# Valley coupling at a graded interface: the transform runs at $2k_0$

A sigmoidal interface of length parameter $\tau$ multiplies the sharp-interface intervalley coupling by $2\pi k_0\tau/\sinh(2\pi k_0\tau)$. Putting $k_0$ in place of $2k_0$ in the Fourier transform halves the argument and overestimates this factor by $\cosh(\pi k_0\tau)$. This page derives both statements and applies them to an interface with a 10–90 percent width of 0.8 nm.

## Model and conventions

The model is a quantum well of silicon type with two valleys at $\pm k_0$ along the growth axis $z$. The assumed valley wave number is $k_0=$ 10 nm$^{-1}$. The lattice-periodic parts of the Bloch functions are set to 1, so the valley states are

$$\psi_\pm(z)=F(z)\,e^{\pm ik_0z}.$$

They share one envelope $F$, have equal diagonal energies and are taken as orthogonal. The barrier fills negative $z$ and the well fills positive $z$:

$$U(z)=\frac{U_0}{1+e^{z/\tau}},\qquad \tau>0 .$$

The intervalley coupling is $\Delta=\langle\psi_+|U|\psi_-\rangle$. The two-level Hamiltonian with off-diagonal elements $\Delta$ and $\Delta^*$ has a valley splitting $E_v=2|\Delta|$.

In the interface integral the envelope density is represented by $|F(z)|^2=f_0e^{gz}$ with $0<g<1/\tau$. A slowly varying envelope means the limit $g\to0$ at fixed $k_0$ and $\tau$. The sharp and the graded interface are compared at the same $f_0$ and $U_0$.

**From width to $\tau$.** The potential equals $9U_0/10$ at $z=-\tau\ln9$ and $U_0/10$ at $z=+\tau\ln9$. The 10–90 percent width is therefore

$$W=2\tau\ln9 .$$

The composition profile is given a 10–90 percent width of $W=$ 0.8 nm. The barrier potential is taken as linear in composition and uniform in the interface plane, so the potential has the same width. This gives $\tau=$ 0.182 nm.

## The integral that both attempts use

For a real wave number $q>0$, let $p=g-iq$ and

$$J=\int_{-\infty}^{\infty}\frac{e^{pz}}{1+e^{z/\tau}}\,dz .$$

Take a rectangular contour with one long side on the real axis and the other shifted up by $2\pi i\tau$. The shift leaves the denominator unchanged and multiplies the numerator by $e^{2\pi ip\tau}$. The short sides vanish at infinity because $0<g<1/\tau$. The enclosed pole at $z=i\pi\tau$ has residue $-\tau e^{i\pi p\tau}$, so

$$J\left(1-e^{2\pi ip\tau}\right)=-2\pi i\tau\,e^{i\pi p\tau}
\quad\Longrightarrow\quad
J=\frac{\pi\tau}{\sin(\pi p\tau)} .$$

For the sharp step, $U=U_0$ at $z<0$ and zero at $z>0$, the corresponding integral is

$$J_0=\int_{-\infty}^{0}e^{pz}\,dz=\frac1p .$$

In the limit $g\to0$ these become

$$J\to\frac{i\pi\tau}{\sinh(\pi q\tau)},\qquad J_0\to\frac iq,\qquad
\frac{J}{J_0}\to\frac{\pi q\tau}{\sinh(\pi q\tau)} .$$

This ratio holds for any positive $q$. The physics enters through the value of $q$.

## Wrong attempt

**This attempt is wrong. Its first step contains the slip, and its final factor must not be used.**

1. The valleys lie at wave number $k_0$, so the interface has to supply the Fourier component at $k_0$:

$$\Delta_{\text{wrong}}=\int_{-\infty}^{\infty}U(z)\,|F(z)|^2\,e^{-ik_0z}\,dz .$$

2. Setting $q=k_0$ in the integral above gives, for a slowly varying envelope,

$$\Delta_{\text{wrong}}=\frac{i\pi\tau U_0f_0}{\sinh(\pi k_0\tau)} .$$

3. Division by the sharp-step value from the same rule, $iU_0f_0/k_0$, gives the wrong suppression factor

$$S_{\text{wrong}}=\frac{\pi k_0\tau}{\sinh(\pi k_0\tau)} .$$

4. For the 0.8 nm interface this yields $S_{\text{wrong}}=$ 0.0375.

## The symptom

The sharp limit does not expose the error: $S_{\text{wrong}}\to1$ as $\tau\to0$, and so does the correct factor. A rigid displacement does expose it.

Move the barrier and the envelope together by a distance $s$, while the valley phases $e^{\pm ik_0z}$ stay fixed to the crystal. A transform at wave number $q$ then changes the coupling to

$$\Delta(s)=e^{-iqs}\,\Delta(0).$$

Choose $s=\pi/k_0$, which is 0.314 nm in the model. The wrong rule has $q=k_0$ and predicts $\Delta_{\text{wrong}}(s)=-\Delta_{\text{wrong}}(0)$.

The states themselves give another answer. With $z=z'+s$, the displaced states are

$$F(z')\,e^{\pm ik_0z'}\,e^{\pm ik_0s},$$

and at $k_0s=\pi$ both extra phases equal $-1$. The matrix element contains one such factor from each state, and their product is $+1$. The coupling must return to its original value, including its sign. Since $\Delta_{\text{wrong}}$ is not zero, the wrong rule contradicts the definition of the matrix element.

The splitting $2|\Delta|$ does not reveal this contradiction, because a phase factor leaves the modulus unchanged. The test has to be made on the complex coupling.

## The faulty line

The fault is in step 1: the integrand carries $e^{-ik_0z}$ where the matrix element carries $e^{-2ik_0z}$. The state $\psi_+$ stands in the bra and is complex conjugated, which contributes $e^{-ik_0z}$. The state $\psi_-$ stands in the ket and contributes a second $e^{-ik_0z}$.

In terms of momentum, the potential has to carry the electron from $-k_0$ to $+k_0$. The transfer is the distance between the valleys, $2k_0$, rather than the distance of one valley from the origin.

## Mended derivation

Write out the matrix element before naming any Fourier component:

$$\Delta=\int_{-\infty}^{\infty}
\left[F(z)e^{ik_0z}\right]^*U(z)\left[F(z)e^{-ik_0z}\right]dz
=\int_{-\infty}^{\infty}U(z)\,|F(z)|^2\,e^{-2ik_0z}\,dz .$$

The wave number in the integral is thus $q=2k_0$. For a slowly varying envelope,

$$\Delta=\frac{i\pi\tau U_0f_0}{\sinh(2\pi k_0\tau)},\qquad
\Delta_{\text{sharp}}=\frac{iU_0f_0}{2k_0},$$

and their ratio is the suppression factor

$$\boxed{S=\frac{\Delta}{\Delta_{\text{sharp}}}=\frac{2\pi k_0\tau}{\sinh(2\pi k_0\tau)}}$$

The displacement test now closes: at $s=\pi/k_0$ the phase is $e^{-2ik_0s}=e^{-2\pi i}=1$.

**The exponential.** With $x=2\pi k_0\tau=\pi k_0W/\ln9$, the factor can be written as

$$S=\frac{2x\,e^{-x}}{1-e^{-2x}} .$$

As $x\to\infty$ it approaches $2x\,e^{-x}$. The wrong factor approaches $x\,e^{-x/2}$, so the slip halves the decay exponent.

**The same result from the gradient.** Define $\rho(z)=-U'(z)/U_0$. For the sigmoid,

$$\rho(z)=\frac{1}{4\tau\cosh^2(z/2\tau)},$$

which is positive and has unit area. Integration by parts gives

$$\int_{-\infty}^{\infty}U(z)e^{pz}\,dz=\frac{U_0}{p}\int_{-\infty}^{\infty}\rho(z)e^{pz}\,dz,$$

with vanishing boundary terms for $0<g<1/\tau$. The prefactor $U_0/p$ is the sharp-step result. In the slow-envelope limit, therefore,

$$S=\int_{-\infty}^{\infty}\rho(z)\,e^{-2ik_0z}\,dz .$$

The suppression factor is the Fourier transform of the normalized interface gradient at $2k_0$. Contributions from different depths carry different phases and cancel in part.

## Size of the error

Dividing the wrong factor by the correct one, and using $\sinh(2y)=2\sinh y\cosh y$ with $y=\pi k_0\tau$, gives

$$\frac{S_{\text{wrong}}}{S}=\cosh(\pi k_0\tau)=\cosh\!\left(\frac{\pi k_0W}{2\ln9}\right).$$

The ratio grows with the width. The table evaluates the model at the given width and at two comparison widths.

| $W$ (nm) | $2\pi k_0\tau$ | correct $S$ | $S_{\text{wrong}}$ | $S_{\text{wrong}}/S$ |
|---:|---:|---:|---:|---:|
| 0.4 | 5.72 | 0.0375 | 0.329 | 8.76 |
| 0.8 | 11.4 | 2.46 × 10⁻⁴ | 0.0375 | 152 |
| 1.2 | 17.2 | 1.21 × 10⁻⁶ | 0.00323 | 2660 |

For the 0.8 nm interface the slip overestimates the suppression factor by a factor of 152.

To turn this into an energy, take an assumed sharp-interface valley splitting of 1 meV. Both factors multiply this same value:

- The wrong factor gives a splitting of 0.0375 meV.
- The correct factor gives a splitting of 2.46 × 10⁻⁴ meV.
- The thermal energy $k_BT$ at the given temperature of 0.1 K is 0.00862 meV.

The slip places the splitting above $k_BT$, while the correct result lies below it. For two equally degenerate valley levels in thermal equilibrium, the upper-level occupation is

$$P=\frac{1}{1+e^{E_v/k_BT}} .$$

The wrong splitting gives 1.27 percent and the correct one gives 49.3 percent. In this model the slip turns a nearly even valley mixture into an apparently well-initialized valley state.

The correct splitting falls below $k_BT$ at half the width at which the wrong one does, and the given width of 0.8 nm lies between the two crossings. The curves show $E_v$ from both factors against the interface width $W$, with $k_0=$ 10 nm$^{-1}$, a sharp-interface splitting of 1 meV and a temperature of 0.1 K held fixed.

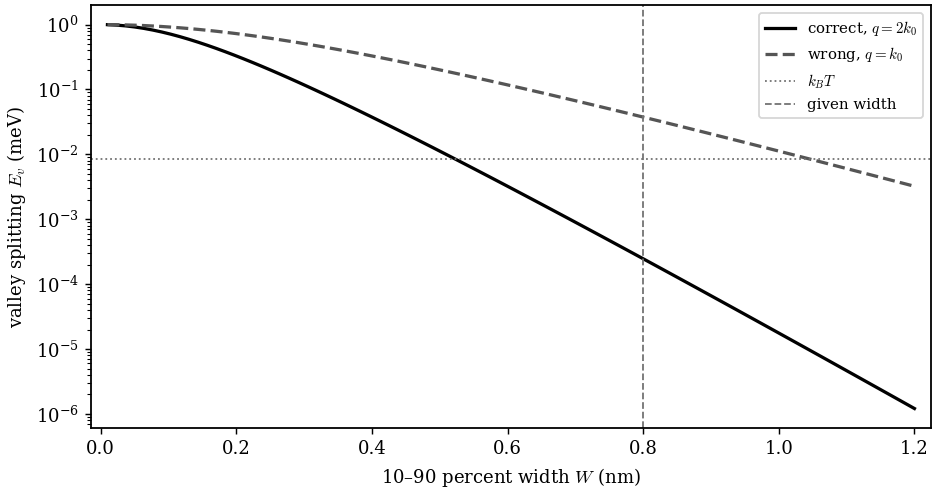

If the splitting is computed from $U_0$ and $f_0$ instead of from a separate sharp-interface value, the slip also enters the prefactor. The error in the coupling is then

$$\frac{\Delta_{\text{wrong}}}{\Delta}=\frac{\sinh(2\pi k_0\tau)}{\sinh(\pi k_0\tau)}=2\cosh(\pi k_0\tau),$$

or a factor of 305 at the given width.

**Reading the formula backwards.** The wrong factor at width $W$ equals the correct factor at width $W/2$. An interface width inferred from a known suppression by the wrong rule is therefore twice the correct width. For $S=1/2$ the correct width is 0.152 nm, and the wrong rule returns 0.305 nm.

## A second profile for practice

Replace the sigmoid by a linear ramp of full length $L$, centred at $z=0$. Find its suppression factor and the shortest ramp for which the interface coupling vanishes.

**Solution.** The gradient is $\rho=1/L$ for $|z|<L/2$ and zero elsewhere. The transform at $2k_0$ gives

$$S_{\text{ramp}}=\frac1L\int_{-L/2}^{L/2}e^{-2ik_0z}\,dz=\frac{\sin(k_0L)}{k_0L}.$$

The first zero is at $L=\pi/k_0$, where the ramp covers one full period of $e^{-2ik_0z}$. A transform at $k_0$ would give $2/\pi$ at this length, so the ramp separates the two rules by a zero against a finite value.